Appendix. Response of the golden-rule instanton rate in a single-mode spin-boson model

1. Model and question

An electron passes between two traps in a gate oxide. The pair is represented by a model with two diabatic states, donor 0 and acceptor 1, which are joined by a constant coupling V and share one harmonic mode of mass m and angular frequency ω:

H₀ = p²/2m + U₀(x),  U₀ = ½mω²x²,
H₁ = p²/2m + U₁(x),  U₁ = ½mω²(x − d)² − ε.  (1)

The driving force ε is positive for a downhill transfer, and the reorganisation energy is λ = ½mω²d². The range |ε| < λ is called normal and the range ε > λ inverted. With β = 1/(k_B T), the dimensionless variables are

S = λ/ħω,  n = ε/ħω,  u = βħω/2,  z = S/sinh u.

The rate is taken to second order in V, with the mode in thermal equilibrium on the donor surface before the transfer.

The reference state has the assumed parameters ħω = 0.06 eV, λ = 1.2 eV, ε = 0.36 eV and V = 1 meV, with an assumed trap separation L = 2 nm. The temperature is 300 K, so that S = 20, n = 6 and u = 1.16. All numerical results below belong to this model.

Question. In which direction, and by what factor, does the transfer rate respond to each of the following changes? Parameters that are not named, V included, stay fixed, and each change starts from the reference state unless another start is given.

Change 1. An added field ΔF = 0.06 V/nm along the line between the traps lowers the acceptor level by eLΔF = 0.12 eV.

Change 2. The driving force is raised to 2λ − ε = 2.04 eV, the mirror image of its reference value about λ.

Change 3. The reorganisation energy is raised to an assumed 1.32 eV by increasing d.

Change 4. The same increase of λ is made starting from the inverted state reached in change 2.

Change 5. The oxide is cooled to 200 K.

Change 6. The quantum ħω is raised to an assumed 0.18 eV by lowering m at fixed force constant and fixed d, which leaves λ unchanged.

Change 7. The sign of ε is reversed.

2. Correlation function and periodic orbit

Let Z₀ = Tr exp(−βH₀), and define a correlation function of the imaginary time τ by

C(τ) = Z₀⁻¹ Tr[exp(−(βħ − τ)H₀/ħ) exp(−τH₁/ħ)] = exp φ(τ).  (2)

In the vibrational eigenstates of the two surfaces, C is a thermally weighted sum of squared overlaps, each multiplied by exp(τΔE/ħ), where ΔE is the initial minus the final energy. Replacing τ by τ + it and integrating over all real t turns each exponential into 2πħ δ(ΔE). Fermi's golden rule therefore reads

k_GR = (V²/ħ²) ∫ C(τ + it) dt,  (3)

and the real number τ can be chosen freely.

For 0 < τ < βħ, the trace in (2) is an integral over closed paths that spend the time βħ − τ on U₀ and the time τ on U₁. Each path has the weight exp(−W/ħ), where the Euclidean action W is the integral of ½mẋ² + U around the path. Put s = ωτ, a = u − s/2 and b = s/2. On each surface the stationary path is a hyperbolic cosine centred on the minimum of that surface. If the two segments join at x = x_h, their actions add up to

W = mω x_h² tanh a + mω (d − x_h)² tanh b − ετ.

This is stationary with respect to x_h at

x_h/d = cosh a sinh b/sinh u = [sinh u − sinh(u − s)]/(2 sinh u).  (4)

Both surfaces have the same curvature, so the Gaussian fluctuations about the path contribute the factor Z₀, which cancels in (2). Hence φ = −W/ħ. Inserting (4) and using mωd² = 2Sħ gives three equivalent forms:

φ = ns − S[cosh u − cosh(u − s)]/sinh u  (5a)
  = ns − S sinh s + S coth u (cosh s − 1)  (5b)
  = ετ/ħ − (2λ/ħ)/(ω coth a + ω coth b).  (5c)

Form (5a) is an entire function of τ and continues C to negative and complex times.

The generating function of the modified Bessel functions, exp(z cosh w) = Σ_j I_j(z) exp(jw), with j running over all integers and w = u − s, gives

C = Σ_j P_j exp[(n − j)s],  P_j = exp(ju − S coth u) I_j(z).

By (3), a single undamped mode then yields a series of lines, k_GR = (2πV²/ħ) Σ_j P_j δ(ε − jħω). A finite rate is defined by averaging over trap pairs whose driving forces are spread uniformly over one quantum ħω, centred on an integer value of n. The reference state and all seven changes have integer n. The average is

k_av = 2πV² P_n/(ħ²ω).  (6)

By the orthogonality of the Fourier terms of C, this equals the integral (3) restricted to one period, −π/ω < t < π/ω.

3. Stationary time and rate

The second derivative of (5a) with respect to τ is ω²z cosh(u − s), which is positive. Thus φ has at most one stationary point on the real axis, a minimum. Setting the first derivative to zero locates it:

τ* = (u − θ)/ω,  sinh θ = (ε/λ) sinh u = n/z.  (7)

With r = z cosh θ = √(n² + z²), the value and the curvature there are

φ* = n(u − θ) − S coth u + r,  φ″ = ω²r.  (8)

On the line τ* + it the modulus of C is exp[φ* − r(1 − cos ωt)]. It has one peak per period, and the peak is narrow compared with the period when r ≫ 1. Under this premise φ is replaced by φ* − ½φ″t², and the Gaussian integral over t gives the Wolynes rate

k = (V²/ħ²) √(2π/φ″) exp φ* = (V²/ħ²ω) √(2π/r) exp φ*.  (9)

Equation (9) is the steepest-descent value of the averaged rate (6).

Inserting (7) into (4) gives x_h = d(λ − ε)/2λ, the point at which U₀ = U₁. The orbit that is stationary in both path and τ, the golden-rule instanton, therefore changes surface at the crossing, whose height above the donor minimum is E_c = (λ − ε)²/4λ. Its action is −ħφ*, so the instanton and Wolynes rates coincide in this model. In the normal regime |θ| < u, and τ* lies between 0 and βħ. In the inverted regime θ > u and τ* is negative: the acceptor segment of the continued orbit has a negative duration.

In the classical limit, u → 0 at fixed τ/βħ, (5a) becomes

φ = −(λ − ε)τ/ħ + λτ²/(βħ²).

Its minimum lies at τ* = βħ(λ − ε)/2λ, where φ* = −βE_c and φ″ = 2λ/(βħ²). Equation (9) then reduces to the Marcus rate

k_M = (V²/ħ) √(πβ/λ) exp[−β(λ − ε)²/4λ].  (10)

For the reference state, τ* = 8.13 fs, r = 15.1 and φ* = −4.77, while the Marcus exponent is −5.69. The rates are k = 1.38 × 10⁸ s⁻¹ and k_M = 5.19 × 10⁷ s⁻¹, and k/k_av = 0.994.

4. Predictions by reasoning

Since φ is stationary at τ*, the first derivative of φ* with respect to a parameter is the explicit derivative of φ at fixed τ. The shift of τ* enters from the second derivative on. The predictions below concern the change Δφ* of the exponent; the prefactor is included in section 5.

Change 1. Equations (5a) and (7) give

∂φ*/∂n = ωτ*,  ∂²φ*/∂n² = −1/r.  (11)

The stationary time thus measures the sensitivity to the driving force, ∂φ*/∂ε = τ*/ħ. It is positive in the reference state, so the field raises the exponent. With Δn = 2 and ωτ* = 0.741, the prediction is Δφ* ≈ ωτ*Δn − (Δn)²/2r = 1.35.

Change 2. At n = S the stationary time vanishes and φ* has its maximum value, zero. The two states to be compared lie at n = S − D and n = S + D, with D = 14, and the Marcus formula gives them equal rates. In (11), however, r grows with |n|, so the curvature at a given distance from the maximum is weaker on the inverted side. Integrating twice from the maximum shows that the inverted state has the larger exponent. The third derivative is n/r³, and r = S coth u at the maximum. The even terms of the Taylor series cancel in the difference, and the cubic term predicts Δφ* ≈ D³ tanh³u/(3S²) = 1.27.

Changes 3 and 4. At fixed ω and ε,

∂φ*/∂S = −(cosh u − cosh θ)/sinh u,  ∂²φ*/∂S² = −n²/(S²r).  (12)

The first derivative is negative for |θ| < u and positive for θ > u. A larger λ therefore lowers the exponent in the normal regime and raises it in the inverted regime. For ΔS = 2, the Taylor series to second order predicts Δφ* ≈ -0.93 for change 3 and Δφ* ≈ 1.08 for change 4.

Change 5. In (5b) the temperature enters through coth u. Differentiating, and using (4) at the crossing point, gives the activation energy of the exponent:

E_a = −∂φ*/∂β = λ sinh²(ωτ*/2)/sinh²u = E_c/cosh²[(u + θ)/2].  (13)

The donor segment of the orbit turns at x_h/cosh a, so E_a is the potential energy at this turning point, and it lies below the crossing. In the reference state E_a = 83.3 meV, against E_c = 147 meV. Because E_a is positive, cooling lowers the exponent. For ε > 0 both u and θ grow on cooling, so E_a decreases along the way. The prediction is therefore a bound: Δφ* lies between −E_aΔβ = -1.61 and zero, with E_a taken in the reference state.

Change 6. The Marcus rate does not contain ω and predicts no effect. In (5c), a and b are proportional to ω at fixed τ, and y coth y increases with y for y > 0. The denominator therefore grows with ω, and φ rises at every τ between 0 and βħ. Its minimum rises too, so the lighter mode has the larger exponent. The size follows from the limit u → ∞ of (8), in which r → n and u − θ → ln(S/n) for n > 0:

φ* → n − S + n ln(S/n).  (14)

By (13), this limit is a lower bound on φ* at finite temperature. After the change u = 3.48, S = 6.67 and n = 2. Subtracting the reference exponent from (14) predicts that Δφ* is at least 2.51.

Change 7. Reversing ε reverses θ and leaves r unchanged. The stationary time becomes βħ − τ*, so the two segments of the orbit exchange their durations. Equation (8) gives Δφ* = −2nu = −βε = -13.93. The prefactor stays the same, so the rate (9) obeys detailed balance, k(−ε) = exp(−βε) k(ε).

5. Calculation

The table follows from evaluating (6) to (10) in each changed state. The three ratios compare the changed state with its starting state; the prefactor is that of (9), proportional to 1/(ω√r). The columns τ*/βħ and k/k_av refer to the changed state. In the reference state τ*/βħ = 0.319.

Change | τ*/βħ | Δφ* predicted | Δφ* calculated | Prefactor ratio | Ratio of k | Ratio of k_M | k/k_av
1 | 0.264 | 1.35 | 1.35 | 0.972 | 3.76 | 4.52 | 0.996
2 | -0.201 | 1.27 | 1.28 | 0.642 | 2.31 | 1 | 1.001
3 | 0.335 | -0.93 | -0.93 | 0.960 | 0.378 | 0.329 | 0.994
4 | -0.163 | 1.08 | 1.09 | 0.993 | 2.95 | 6.30 | 1.001
5 | 0.283 | above -1.61 | -1.18 | 1.27 | 0.388 | 0.0713 | 0.996
6 | 0.172 | above 2.51 | 2.52 | 0.908 | 11.3 | 1 | 1.039
7 | 0.681 | -13.93 | -13.93 | 1 | 8.96 × 10⁻⁷ | 8.96 × 10⁻⁷ | 0.994

In each row the rate moves in the direction predicted from the exponent. The Taylor estimates for changes 1 to 4 reproduce Δφ* to within 3 percent, and the bounds for changes 5 and 6 are satisfied. The largest departure of the steepest-descent rate from the averaged golden-rule rate is 3.9 percent. It occurs for change 6, which has the smallest r, 2.04.

The added field multiplies the rate by 3.76. The same increase of λ multiplies it by 0.378 where τ* is positive and by 2.95 where τ* is negative. Cooling multiplies it by 0.388, whereas the Marcus formula, with the full crossing energy E_c in its exponent, gives 0.0713.

For changes 2 and 6 the Marcus rate stays fixed, so the whole response is a quantum effect of the mode. At the mirror point the exponential gains a factor of 3.59, the larger curvature φ″ reduces the prefactor to 0.642 of its reference value, and the inverted transfer is 2.31 times as fast as the normal one. Raising the quantum from 0.06 eV to 0.18 eV, with both potential curves unchanged, makes the transfer 11.3 times as fast.

Changes 2 and 6 can both be read from a plot of the rates (9) and (10) against the driving force, at fixed λ = 1.2 eV, V = 1 meV and T = 300 K. The Marcus curve is symmetric about ε = λ, whereas the instanton rate for ħω = 0.06 eV falls more slowly on the inverted side and is therefore higher at the mirror point than at the reference point. Raising ħω to 0.18 eV flattens the curve, lowering the rate near its maximum and raising it at both of these points.

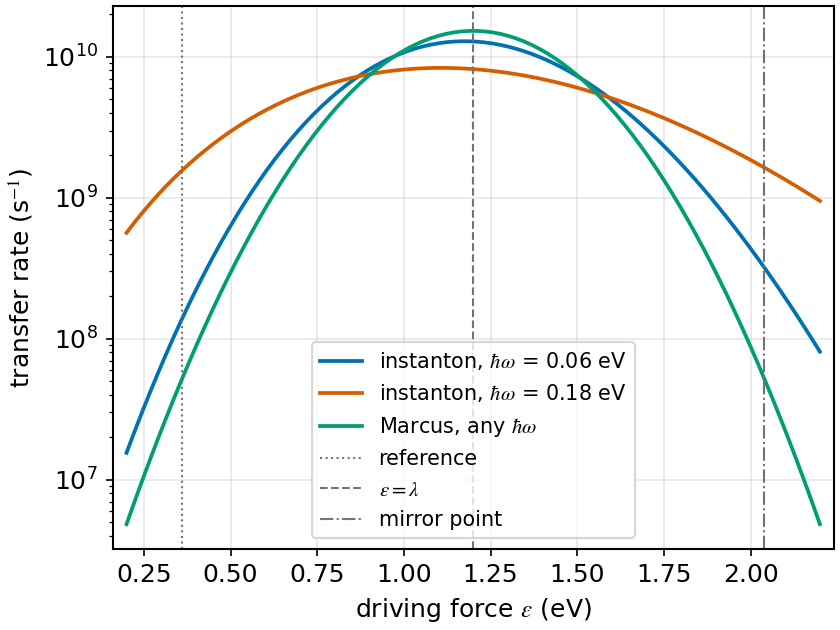

